# Soft saturation of a water pulse in atomic layer deposition: solution key

## Question

A growing Al₂O₃ surface carries methyl groups, and a water pulse removes them. Let $\theta(t)$ be the fraction of the groups removed after a time $t$, and $u=1-\theta$ the fraction left, with $\theta(0)=0$.

- (a) Find $\theta(t)$ for independent, identical sites.
- (b) Find $\theta(t)$ if each event removes two neighbouring groups.
- (c) Compare the exposures that (a) and (b) need for a removal of 99 percent.
- (d) Find $\theta(t)$ for independent sites whose barriers are spread uniformly over a width $W$.
- (e) Derive the logarithmic law that follows for $W\gg k_BT$, with its time window.
- (f) Find the time needed to remove the last groups when the barriers are spread.
- (g) Evaluate the results for a model surface at 100 °C.

## Premises and notation

1. The water pressure and the temperature $T$ are constant and the same at every site. The rate constants therefore contain the pressure and do not depend on time.
2. Removal is irreversible, and no methyl groups arrive during the pulse.
3. In parts (a) and (d) a group leaves by $\text{Al–CH}_3+\text{H}_2\text{O}\to\text{Al–OH}+\text{CH}_4$, at a rate independent of the state of the other sites.
4. In part (b) a group leaves by $2\,\text{Al–CH}_3+\text{H}_2\text{O}\to\text{Al–O–Al}+2\,\text{CH}_4$, which needs two neighbouring groups. The groups left are taken to be distributed at random over the sites at every moment.
5. In part (d) all sites have the same Arrhenius prefactor, and every barrier between $E_0$ and $E_0+W$ is equally likely.

The symbol $\ln$ denotes the natural logarithm. Saturation is called soft here if, for the same initial slope $d\theta/dt$, the removal of a given fraction takes longer than in the first-order case (a).

## (a) Identical independent sites

Each remaining group has the same probability $k\,dt$ of leaving in the interval $dt$. Hence

$$\frac{d\theta}{dt}=k(1-\theta),\qquad \frac{du}{dt}=-ku .$$

Separation of variables with $u(0)=1$ gives $\ln u=-kt$, so that

$$\boxed{\theta=1-e^{-kt}}$$

Setting $u=\varepsilon$ gives the exposure for a remaining fraction $\varepsilon$:

$$kt_\varepsilon=\ln\frac1\varepsilon .$$

## (b) Two-site removal

Let there be $N$ sites, each with $z$ neighbours. The number of neighbouring pairs is $Nz/2$, because the product $Nz$ counts each pair twice.

By premise 4 the two sites of a pair are occupied independently, each with probability $u$. The expected number of pairs carrying two groups is therefore $(Nz/2)u^2$.

If each such pair reacts at the rate $r$ and loses two groups, the balance is

$$N\frac{d\theta}{dt}=2r\,\frac{Nz}{2}\,u^2 .$$

With $k=zr$ this becomes

$$\frac{d\theta}{dt}=k(1-\theta)^2,\qquad \frac{du}{dt}=-ku^2 .$$

Separation gives

$$\int_1^u\frac{du'}{u'^2}=-kt\quad\Rightarrow\quad 1-\frac1u=-kt\quad\Rightarrow\quad u=\frac1{1+kt}.$$

The removed fraction is

$$\boxed{\theta=\frac{kt}{1+kt}}$$

and the exposure for a remaining fraction $\varepsilon$ is

$$kt_\varepsilon=\frac1\varepsilon-1 .$$

## (c) Comparison

Both laws have the initial slope $k$. For a removal of 99 percent, $\varepsilon=$ 0.01, and the exposures are:

- first order: $kt=$ 4.61;
- two-site: $kt=$ 99.

At equal $k$ the two-site law needs 21.5 times the first-order exposure.

The order of the two times holds for every $\varepsilon$ between 0 and 1. For $kt>0$ the exponential series gives $e^{kt}>1+kt$, hence

$$\frac1{1+kt}>e^{-kt}.$$

The two-site law leaves more groups at every positive time. Since both remaining fractions decrease with time, it reaches a given $\varepsilon$ later, and its saturation is soft.

The cost of a further tenfold reduction of the remaining fraction also differs. In first order it adds $\ln 10$ to $kt$, whatever $\varepsilon$ is. In the two-site law it adds

$$\left(\frac{10}{\varepsilon}-1\right)-\left(\frac1\varepsilon-1\right)=\frac9\varepsilon ,$$

which grows as fewer groups remain.

## (d) Uniform spread of barriers

**Average over the sites.** Let $x=(E-E_0)/k_BT$ be the barrier above the lowest one in units of $k_BT$, and let $w=W/k_BT$. By premise 5, $x$ is uniform between 0 and $w$, and a site at $x$ reacts at the rate

$$k(x)=k_0e^{-x}.$$

Here $k_0$ is the rate of the fastest site. The slowest site has the rate $k_s=k_0e^{-w}$.

Each class of sites follows the first-order law of part (a). The average over the classes is

$$u(t)=\frac1w\int_0^w\exp\left(-k_0t\,e^{-x}\right)dx .$$

**Substitution.** Put $y=k_0t\,e^{-x}$, so that $dx=-dy/y$. The limits $x=0$ and $x=w$ become

$$b=k_0t,\qquad a=k_st=b\,e^{-w}.$$

The minus sign reverses the limits, and

$$u=\frac1w\int_a^b\frac{e^{-y}}{y}\,dy=\frac{E_1(a)-E_1(b)}{w},\qquad E_1(z)=\int_z^\infty\frac{e^{-y}}{y}\,dy .$$

**Removed fraction.** Since $\ln(b/a)=w$, the number 1 can be written as $\frac1w\int_a^b dy/y$. Subtracting $u$ gives

$$\theta=\frac1w\int_a^b\frac{1-e^{-y}}{y}\,dy .$$

With the function

$$\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-y}}{y}\,dy ,$$

whose integrand tends to 1 at $y=0$, the result is

$$\boxed{\theta=\frac{k_BT}{W}\left[\mathrm{Ein}(k_0t)-\mathrm{Ein}(k_st)\right]}$$

This holds for all $t>0$ and $W>0$ under the stated premises.

**Proof of soft saturation.** The initial slope is the mean rate,

$$\bar k=\frac{k_0}{w}\int_0^we^{-x}dx=\frac{k_0}{w}\left(1-e^{-w}\right).$$

For fixed $t>0$ the function $e^{-kt}$ is strictly convex in $k$, and the rates are not all equal. Jensen's inequality then gives $u(t)>e^{-\bar kt}$. The spread surface thus keeps more groups than a first-order surface of equal initial slope, and its saturation is soft.

## (e) The logarithmic law

**Origin of the constant.** Integrate $\mathrm{Ein}(b)$ by parts, with $\ln y$ as the integral of $1/y$. The boundary term $(1-e^{-y})\ln y$ vanishes at $y=0$, because it behaves there as $y\ln y$. Hence

$$\mathrm{Ein}(b)=(1-e^{-b})\ln b-\int_0^be^{-y}\ln y\,dy .$$

The integral over the whole half-line is known from the derivative of the gamma function at 1:

$$\int_0^\infty e^{-y}\ln y\,dy=\Gamma'(1)=-\gamma ,$$

where $\gamma=$ 0.577 is Euler's constant. The part beyond $b$ follows from a second integration by parts:

$$\int_b^\infty e^{-y}\ln y\,dy=e^{-b}\ln b+E_1(b).$$

Inserting both, the terms in $e^{-b}\ln b$ cancel:

$$\mathrm{Ein}(b)=\ln b+\gamma+E_1(b).$$

The removed fraction can therefore be written without approximation as

$$\theta=\frac1w\left[\ln(k_0t)+\gamma+E_1(b)-\mathrm{Ein}(a)\right].$$

**Size of the last two terms.** In $E_1(b)$ the factor $1/y$ is smaller than $1/b$ for $y>b$. In $\mathrm{Ein}(a)$ the integrand is smaller than 1, because $1-e^{-y}<y$. Hence

$$0<E_1(b)<\frac{e^{-b}}{b},\qquad 0<\mathrm{Ein}(a)<a .$$

Both terms can be dropped if $b\gg1$ and $a\ll1$. This leaves

$$\boxed{\theta\simeq\frac{k_BT}{W}\left[\ln(k_0t)+\gamma\right],\qquad \frac1{k_0}\ll t\ll\frac1{k_s}=\frac{e^{W/k_BT}}{k_0}}$$

**Need for a wide spread.** At the time $t=e^{w/2}/k_0$ one has $b=e^{w/2}$ and $a=e^{-w/2}$. Both conditions are met there if $w\gg1$, that is, if $W\gg k_BT$. The fastest sites have then reacted, while the slowest have hardly begun.

**Slope.** Since $a$ and $b$ are both proportional to $t$, differentiation of the full formula gives

$$\frac{d\theta}{d\ln t}=\frac{e^{-a}-e^{-b}}{w}.$$

Inside the window the numerator tends to 1. Each tenfold increase of time then adds $(\ln10)\,k_BT/W$ to $\theta$.

## (f) The last groups

The logarithmic law reaches $\theta=1$ at $\ln b+\gamma=w$, which means $a=e^{-\gamma}=$ 0.561. This violates the condition $a\ll1$, so the law cannot give the time of complete removal.

The same check applies to a small remaining fraction $\varepsilon$. Setting $\theta=1-\varepsilon$ in the logarithmic law gives

$$a=e^{-\gamma-\varepsilon w}.$$

This is small compared with 1 if $\varepsilon w\gg1$. The law may thus be used down to a remaining fraction $\varepsilon$ if $\varepsilon W\gg k_BT$, which is a stronger demand than $W\gg k_BT$.

Without that condition the full formula must be solved. With $b=ae^w$ the equation for $a$ is

$$\boxed{E_1(a)-E_1(ae^w)=\varepsilon w,\qquad t_\varepsilon=\frac{a}{k_s}=\frac{a\,e^{w}}{k_0}}$$

The solution is unique: $d\theta/d\ln t$ is positive because $a<b$, and $u$ falls from 1 at $t=0$ to 0 as $t\to\infty$.

The bound on $E_1$ from part (e), applied at $a$, also gives

$$u<\frac{E_1(a)}{w}<\frac{e^{-k_st}}{w\,k_st}.$$

At times beyond $1/k_s$ the remaining fraction is therefore held below an exponential set by the slowest sites.

## (g) Numerical illustration: water on methyl-covered Al₂O₃

**Data.** The temperature is 373.15 K, or 100 °C. The model surface has an assumed barrier width $W=$ 0.3 eV and an assumed fastest rate $k_0=$ 1000 s⁻¹ at the water pressure of the pulse. The results below belong to this model.

**Scales.** The thermal energy is $k_BT=$ 32.2 meV, so $w=$ 9.33. The slowest rate is $k_s=$ 0.0888 s⁻¹. The logarithmic window lies between $1/k_0=$ 1.00 ms and $1/k_s=$ 11.3 s, well inside both ends.

**Common initial slope.** The mean rate of the spread surface is $\bar k=$ 107 s⁻¹. To compare the three laws at equal initial slope, this value is also used for $k$ in the first-order and two-site laws.

**Fraction of methyl groups left, in percent:**

| Time (s) | Two-site law | Barrier spread, full formula | Barrier spread, logarithmic law |
|---|---|---|---|
| 0.01 | 48.3 | 69.1 | 69.1 |
| 0.1 | 8.53 | 44.5 | 44.5 |
| 1 | 0.924 | 20.7 | 19.8 |
| 10 | 0.0932 | 2.85 | −4.91 |

At 1 s the full formula leaves 0.93 percentage points more than the logarithmic law. This is below the bound $a/w$, which is 0.95 percentage points.

At 10 s the parameter $a$ is 0.888, so the condition $a\ll1$ is not met. The logarithmic law then returns a negative remaining fraction and must be rejected.

How do the last methyl groups disappear under the three laws, and where can the logarithmic law stand in for the full formula? The plot shows the percentage left against time at 373.15 K for $W=$ 0.3 eV and $k_0=$ 1000 s⁻¹, with $k=\bar k$ in the first-order and two-site laws. Well inside the window between $1/k_0$ and $1/k_s$ the full formula follows the straight line of the logarithmic law, far above the other two curves; near both ends it bends away from that line.

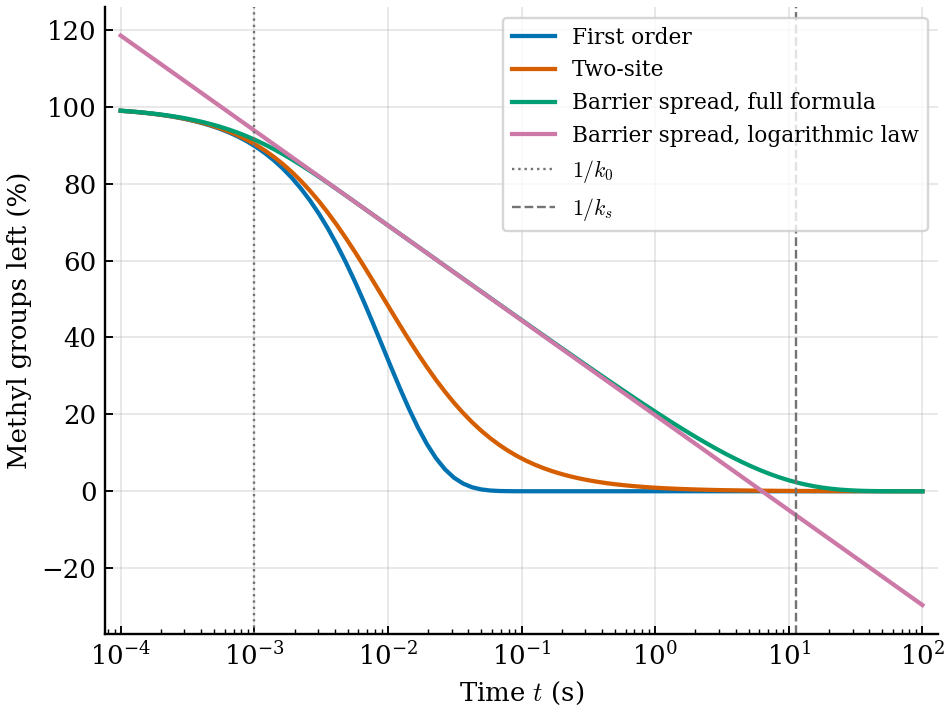

**Time to remove 99 percent.** Here $\varepsilon w=$ 0.0933, which does not satisfy $\varepsilon w\gg1$. The equation of part (f) is therefore solved in full and gives $a=$ 1.55. The three times are:

- first order: $t=\ln(1/\varepsilon)/\bar k=$ 0.0430 s;
- two-site: $t=(1/\varepsilon-1)/\bar k=$ 0.924 s;
- barrier spread: $t=a/k_s=$ 17.4 s.

Using the logarithmic law outside its window would have given 5.76 s for the last case, too short by a factor of 3.02.

**Answer.** For equal initial slopes, the model surface with spread barriers needs a water exposure of 17.4 s to remove 99 percent of its methyl groups. This is 18.9 times the two-site value and 406 times the first-order value.